Hi Tomasz,

Run the 108-rotation average next. Your model energy still changes when the molecule is turned, even after averaging over 75 rotations, and you suspect either degree 5 or degree 6. (Degree $l$ means up to $l$ waves per full turn.) One comparison can separate them.

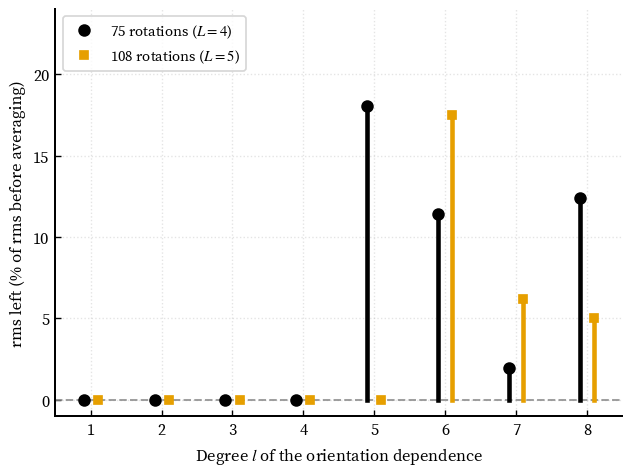

The plot shows how much of each degree survives the two averages, computed from the rotation sets themselves. Look at the orange marker at degree 5, then compare the two stems at degree 6. If degree 5 is to blame, your leftover variation will disappear. If it's degree 6, it will grow by a factor of about 1.5, despite the extra rotations. The larger set takes six equally spaced turns about an axis, and a sixfold wave has the same value at all six, so it can't cancel.

How to do it:

1. For each set, measure the rms energy variation over many molecular orientations.
2. Repeat with a random extra rotation, applied after every rotation in the set, just before the model is evaluated. Average the squared rms values over many such repeats, because the plotted percentages are averages over all patterns of a degree.
3. Take the root, then the ratio, 108 over 75.

A ratio clearly between 0 and 1.5 would rule out both of your single-degree explanations.

Best,
Leilani